# The harmonic that seven energies misplace

A quantum circuit prepares formaldehyde in a small active space (STO-3G basis). One gate rotates two in-plane orbitals into each other by an angle $\theta$; all else is fixed. The noiseless simulated energy is

$$E(\theta)=\sum_{m=-r}^{r}c_m e^{im\theta},\qquad c_{-m}=c_m^*,$$

with $r$ to be found. Each reconstruction uses $N$ equally spaced energies, starting at $\theta=0$, and fits harmonics up to $(N-1)/2$.

## Exercise

1. In panel (a), use the number of wells in the exact curve to bound $r$ from below. Does the five-energy curve show that this bound is enough?
2. What does panel (b) add about $r$?
3. From the green curve alone, find the magnitude and phase of the highest coefficient, $c_r=|c_r|e^{i\varphi}$.
4. You may compute an eighth energy to test the seven-energy curve. Where, away from the diamonds, would the test miss the error?

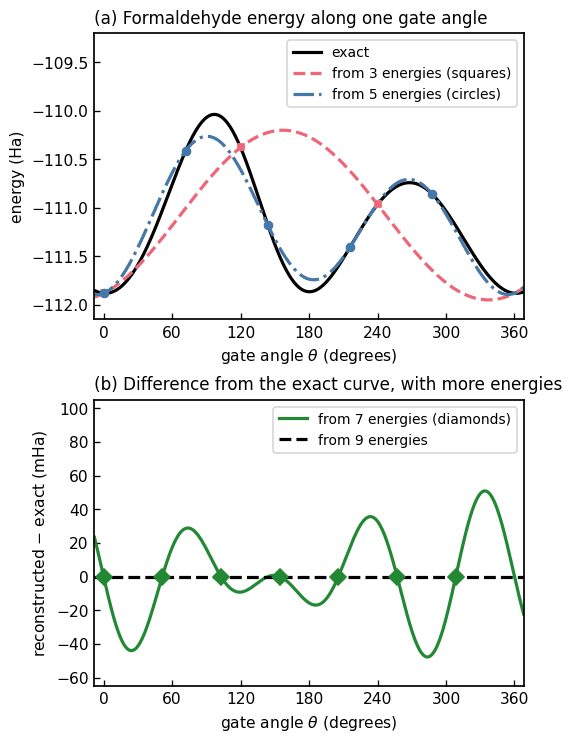

## Solution

**1.** A curve of degree $r$ has at most $r$ minima per period. The black curve has two, so $r\ge2$, which excludes the three-energy fit. Five energies reproduce both wells, but near $90^\circ$ the blue crest lies about 0.2 Ha below the black one. Degree 2 gives the right number of wells and still fails, so $r>2$.

**2.** Seven energies, which allow degree 3, leave an error; nine leave none. Hence $r=4$. The gate agrees: its generator has eigenvalues $-1,0,1$ for each spin, thus $-2,\dots,2$ in total, and the frequencies are their differences.

**3.** At the seven nodes $e^{4i\theta}=e^{-3i\theta}$, so the fit books the fourth harmonic as a third. The error is

$$E_{\rm rec}-E=2\,\mathrm{Re}\left[c_4\left(e^{-3i\theta}-e^{4i\theta}\right)\right]=4|c_4|\sin\frac{7\theta}{2}\,\sin\left(\frac{\theta}{2}+\varphi\right).$$

The first sine makes the zeros at the diamonds. The second adds one more per period, which the green curve shows just left of the fourth diamond, at about $145^\circ$. Thus $\varphi\approx-72.5^\circ$ or $107.5^\circ$. At the tallest peak, near $334^\circ$, the first sine is close to $+1$ and the error is positive, which selects $\varphi\approx-72.5^\circ$. The second sine is then also close to 1, and the peak height of about 51 mHa gives

$$|c_4|\approx\frac{51}{4}\approx13\ \text{mHa}.$$

The fourth harmonic itself has amplitude $2|c_4|\approx26$ mHa. The error reaches twice that, because the harmonic is missing from its own place and also present in a wrong one.

**4.** At the extra zero, near $145^\circ$: an eighth energy there would match a wrong curve. Near $334^\circ$ it would expose the error most clearly, but could not repair it. One energy supplies one real equation, while $c_4$ holds two real unknowns, a magnitude and a phase. Seven plus two makes the nine of the flat dashed line.